Flux tube in a Dirac layer: one partial wave, two amplitudes

1. Model and conventions

I take one Dirac cone in the plane, with velocity v and half gap Δ > 0:

H = v(σx Πx + σy Πy) + Δσz,  Π = p − qA.

The σ are Pauli matrices and the charge is q = −e. A uniform field of magnitude B points along −z, so that qB_z = eB > 0. A flux line at the origin carries the flux Φ, counted along +z, and I define η = qΦ/(2πħ). I take 0 < η < 1, which makes the line parallel to the uniform field. By "the gap" I mean the interval |E| < Δ, with or without that field.

My units of length and energy are

L = √(2ħ/(eB)),  W = 2ħv/L = v√(2ħeB),

and I write ρ = r/L, ε = E/W, δ = Δ/W and ν = ε² − δ². In the symmetric gauge

q r A_θ/ħ = a(ρ) = η + bρ².

Here b = 1 includes the uniform field, and b = 0 removes it while keeping the same units.

For integer m I write the spinor as (u e^(imθ), i w e^(i(m+1)θ)), with radial norm N = ∫(|u|² + |w|²)ρ dρ. Since

Πx ± iΠy = −i(ħ/L) e^(±iθ) [∂/∂ρ ± (i/ρ)∂/∂θ ± a/ρ],

the eigenvalue problem becomes

2(ε − δ)u = w′ + (m + 1 − a)w/ρ,
2(ε + δ)w = −u′ + (m − a)u/ρ.  (1)

A prime means d/dρ. I first define H on smooth spinors of compact support that vanish near the origin, and then look for its self-adjoint extensions.

2. Reduction to one channel

Near ρ = 0 the terms in 1/ρ dominate (1). One solution begins with u ∝ ρ^(m−η), the other with w ∝ ρ^(η−m−1), and in each the partner component is one power higher. A power is square integrable at the origin with weight ρ if its exponent exceeds −1. Both solutions pass this test when η − 1 < m < η, that is, for m = 0. In every other channel one solution is regular and the other is not square integrable.

For m = 0 I define two amplitudes by the limits at ρ → 0,

α = lim ρ^η u,  β = lim ρ^(1−η) w.  (2)

They are the coefficients of the two independent solutions, so α = β = 0 makes a solution vanish identically. In any nonzero solution of this channel, u diverges as ρ^(−η), or w diverges as ρ^(−(1−η)), or both do.

Now take two solutions of (1) that decay at infinity. Integration by parts gives

2(ε₂ − ε₁*) ∫(u₁*u₂ + w₁*w₂)ρ dρ = lim ρ(w₁*u₂ − u₁*w₂),  (3)

with the limit again at ρ → 0. For m ≠ 0 and square-integrable solutions the right side is zero. Taking the two solutions equal then shows that a nonreal ε forces N = 0, so these channels have no deficiency.

For m = 0 and nonreal ε, one solution decays at infinity and one grows: as exp(∓ρ²/2) times powers for b = 1, and exponentially for b = 0. The decaying one is square integrable at the origin, because every solution of this channel is. There is thus one normalizable solution at ε = i and one at ε = −i. The deficiency indices are (1,1), and by von Neumann's theorem the extensions form a one-parameter family.

In this channel the right side of (3) is β₁*α₂ − α₁*β₂. An extension is a line in the space of pairs (α, β) on which this boundary term vanishes, which requires α*β to be real. I label the lines by an angle:

α sin(γ/2) = β cos(γ/2),  λ = β/α = tan(γ/2),  −π < γ ≤ π.  (4)

Replacing ρ by tρ in a spinor multiplies α by t^(−η) and β by t^(η−1), hence λ by t^(2η−1). For η ≠ 1/2 the scale-invariant conditions are therefore λ = 0 and λ = ∞. At η = 1/2 every λ is invariant.

3. The smallest model: half a flux quantum

I keep the channel m = 0, set η = 1/2 and substitute P = √ρ u, Q = √ρ w. The terms in 1/ρ cancel:

2(ε − δ)P = Q′ − bρQ,
2(ε + δ)Q = −P′ − bρP.

This is a two-component problem on a half line, with P(0) = α and Q(0) = β. For b = 0 a state in the gap is a single exponential, exp(−kρ), with k = 2√(δ² − ε²) and

Q/P = k/[2(ε + δ)] = √[(δ − ε)/(δ + ε)].

Setting this ratio equal to tan(γ/2) gives

E = Δ cos γ,  k = 2δ sin γ,
(u, w) ∝ (cos(γ/2), sin(γ/2)) exp(−kρ)/√ρ.  (5)

The state is normalizable when k > 0, so it exists for 0 < γ < π, half of the range. It leaves the upper band edge at γ = 0, crosses zero energy at γ = π/2 and reaches the lower edge at γ = π. Its decay length is L/k = ħv/(Δ sin γ).

4. Any fractional flux

For b = 0 and general η, the decaying solution in the gap consists of modified Bessel functions,

u = K_η(kρ),  w = k K_(1−η)(kρ)/[2(ε + δ)].

With K_n(z) ≈ (1/2)Γ(n)(z/2)^(−n) for small z and n > 0, I get

λ = [Γ(1 − η)/Γ(η)] (δ − ε)^η (δ + ε)^(η−1).  (6)

The right side falls monotonically from +∞ to 0 across the gap. There is one gap state for each λ > 0 and none for λ < 0, as in (5).

For b = 1 I put x = ρ² and u = ρ^(−η) e^(−x/2) F(x). Eliminating w from (1) leaves Kummer's equation,

x d²F/dx² + (1 − η − x) dF/dx + νF = 0.

In terms of Kummer's function M, the solutions with (α, β) = (1, 0) and (0, 1) are

u_A = ρ^(−η) e^(−x/2) M(−ν, 1 − η, x),
w_A = [(ε − δ)/(1 − η)] ρ^(1−η) e^(−x/2) M(1 − ν, 2 − η, x),

u_B = −[(ε + δ)/η] ρ^η e^(−x/2) M(η − ν, 1 + η, x),
w_B = ρ^(η−1) e^(−x/2) M(η − ν, η, x).  (7)

At large x, M(j, n, x) ≈ Γ(n) e^x x^(j−n)/Γ(j). Both w_A and w_B then grow as ρ^(η−1−2ν) e^(x/2), with coefficients (ε − δ)Γ(1 − η)/Γ(1 − ν) and Γ(η)/Γ(η − ν). The growth cancels for

α = Γ(η)/Γ(η − ν),  β = (δ − ε)Γ(1 − η)/Γ(1 − ν),  (8)

which makes F Tricomi's function U(−ν, 1 − η, x). The levels of the channel are the roots of

tan(γ/2) = λ(ε) = (δ − ε) Γ(1 − η) Γ(η − ν)/[Γ(η) Γ(1 − ν)].  (9)

For large −ν the ratio Γ(η − ν)/Γ(1 − ν) tends to (−ν)^(η−1), and (9) goes over into (6).

The zeros and poles of (9) give the two scale-invariant spectra:

λ = 0:  E = Δ and E = ±√(Δ² + nW²), n = 1, 2, …
λ = ∞:  E = ±√(Δ² + (n + η)W²), n = 0, 1, …

The first does not depend on η and consists of the Landau levels of the uniform field. The second is shifted by the flux.

Letting ε₂ approach a real ε₁ in (3) gives dλ/dε = −2N/α² < 0. Between the poles at ε = ±√(δ² + η), the function λ(ε) therefore falls from +∞ to −∞, and each γ ≠ π has one level there. I call this the central branch. Because λ(δ) = 0 and λ(−δ) = 2δΓ(1 − η), the level lies in the gap when

0 < γ < γ_c,  γ_c = 2 arctan[2δΓ(1 − η)].  (10)

In the uniform field the level is below Δ for all of 0 < γ < π, but it passes below −Δ at γ_c. As B → 0 at fixed Δ, δ diverges and γ_c tends to π.

5. A tube of finite radius

Squaring the Hamiltonian gives

H² − Δ² = v²(Π² − ħqB_z σz).

Divided by 2Δ, this is the Pauli Hamiltonian of mass μ = Δ/v², with the Zeeman term −(g/2)(qħ/2μ)B_z σz and g = 2. For the upper component, (1) gives its radial form,

−u″ − u′/ρ + (m − a)²u/ρ² − (a′/ρ)u = 4νu.  (11)

I now spread the flux over a thin cylindrical shell of radius R and write s = R/L. Then a = ρ² inside and a = η + ρ² outside. The derivative a′ contains a delta function of weight η, which attracts u and repels w. The first-order equations (1) contain a finite step in a, so u and w are continuous at the shell and no free parameter remains.

Inside, the regular solution for m = 0 is (u_A, w_A) with η set to zero. At the shell it has w/u = (ε − δ)s[1 + O(s²)]. Outside I use α(u_A, w_A) + β(u_B, w_B). At leading order in s, continuity of w/u reads

α(ε − δ)s^(1−η)/(1 − η) + βs^(η−1) = α(ε − δ)s^(1−η),

so that

λ = (δ − ε) [η/(1 − η)] s^(2−2η) [1 + O(s²)].  (12)

At fixed energy this tends to zero with s. The shrinking tube selects γ = 0: the attracted component u diverges as ρ^(−η), and w is regular. At ε = δ the pair w = 0, u = exp(−∫a dρ/ρ) solves (1) for every radius, so the level E = Δ does not move with R.

To isolate the role of g, I multiply the delta term in (11) by g/2. At leading order u is constant inside and equals αρ^(−η) + cρ^η outside. The delta term sets ρu′/u = −gη/2 just outside the shell, which gives

(2 + g) c s^η = (2 − g) α s^(−η).

For fixed g ≠ 2 the ratio α/c tends to zero with s, and u becomes regular. At g = 2 the right side vanishes and the singular power survives, in agreement with (12).

Next I reverse the tube, giving it the flux η − 1, which has the same fractional part. In the channel m = −1 the outside equations are unchanged, since m − a = −η − ρ² as before. The regular inside solution is now (u_B, w_B) with η set to one, and it has u/w = −(ε + δ)s[1 + O(s²)] at the shell. The same matching gives

1/λ = (ε + δ) [(1 − η)/η] s^(2η) [1 + O(s²)].  (13)

This tube selects γ = π. Its delta term attracts w, and w is the component that diverges.

Expanding (9) about its zero at ν = 1 and its pole at ν = η, and inserting (12) and (13) respectively, I find the leading shifts:

flux η:  ν ≈ 1 + η s^(2−2η)/Γ(1 − η),
flux η − 1:  ν ≈ η + (1 − η) s^(2η)/Γ(η).  (14)

6. Numbers

I take B = 5 T and η = 1/2, in a model layer with assumed parameters v = 5.0 × 10⁵ m/s and Δ = 20 meV. Then L = 16.2 nm, W = 40.6 meV and δ = 0.493. Without the uniform field, the zero-energy state of (5) has the decay length 16.5 nm.

The table gives the gap state (5) and the central branch of (9), in meV.

γ        no uniform field        B = 5 T
−π/2     none        30.47
0        none        20.00
π/3      10.00        2.85
π/2      0        -8.63
5π/6     -17.32        -28.89
π        none        -34.97

From (10), γ_c = 120.4°. The gap state occupies the fraction 0.335 of the full range of γ, against 1/2 without the field. The angle 5π/6 exceeds γ_c, and its level lies below −Δ.

The narrowing of the interval in (10) appears when the gap state (5) and the central branch of (9) are plotted against γ between 0 and π, for η = 1/2 and Δ = 20 meV. Both start from Δ at γ = 0, and without the uniform field the level reaches −Δ only at γ = π. At B = 5 T it falls faster, leaves the gap at γ_c = 0.669π and approaches -34.97 meV as γ → π.

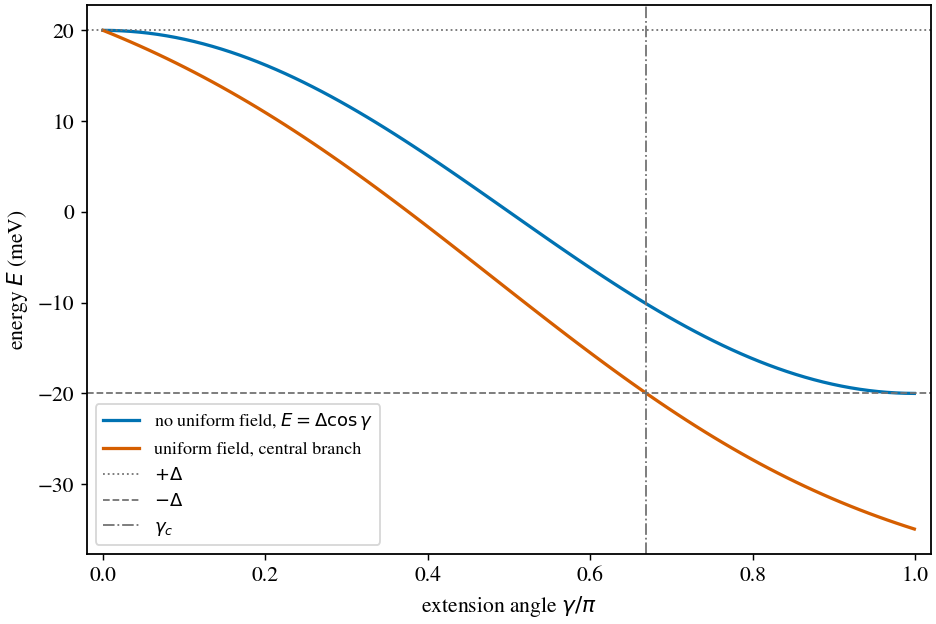

For the shell I assume three radii. I work in the critical channel, which is m = 0 for flux +1/2 and m = −1 for flux −1/2. Within that channel I follow the first level above Δ for flux +1/2 and the lowest positive level for flux −1/2. "Matched" means the root of the continuity condition for w/u with the full functions (7) and the amplitudes (8). Energies are in meV.

R (nm)    +1/2, matched    +1/2, from (14)    −1/2, matched    −1/2, from (14)
2     45.867     45.856     35.794     35.777
0.5     45.386     45.385     35.173     35.172
0.1     45.259     45.259     35.009     35.009

As R → 0 the two levels descend to 45.228 meV and 34.968 meV, which belong to the spectra for λ = 0 and λ = ∞. The tube with flux +1/2 also keeps its level at Δ. In this limit the lowest positive levels of the critical channel differ by 15.0 meV between the two tubes, although their fluxes differ by one whole quantum.

7. Comparison with the general statement

The half-flux model has the structure found for every 0 < η < 1: one critical channel, two amplitudes that cannot both vanish, indices (1,1) and one angle γ. Its level E = Δ cos γ is the case η = 1/2 of (6), which binds a gap state for half the range of γ. The uniform field narrows that interval to (10).

General η adds the distinction under scaling. At η = 1/2 the two singular powers coincide and dilations leave every γ fixed, while for other η they leave just γ = 0 and γ = π fixed. By (12) and (13), a shrinking shell with g = 2 selects one of these two according to the sign of its flux, and in both cases the singular component is the one with the attractive Zeeman delta term.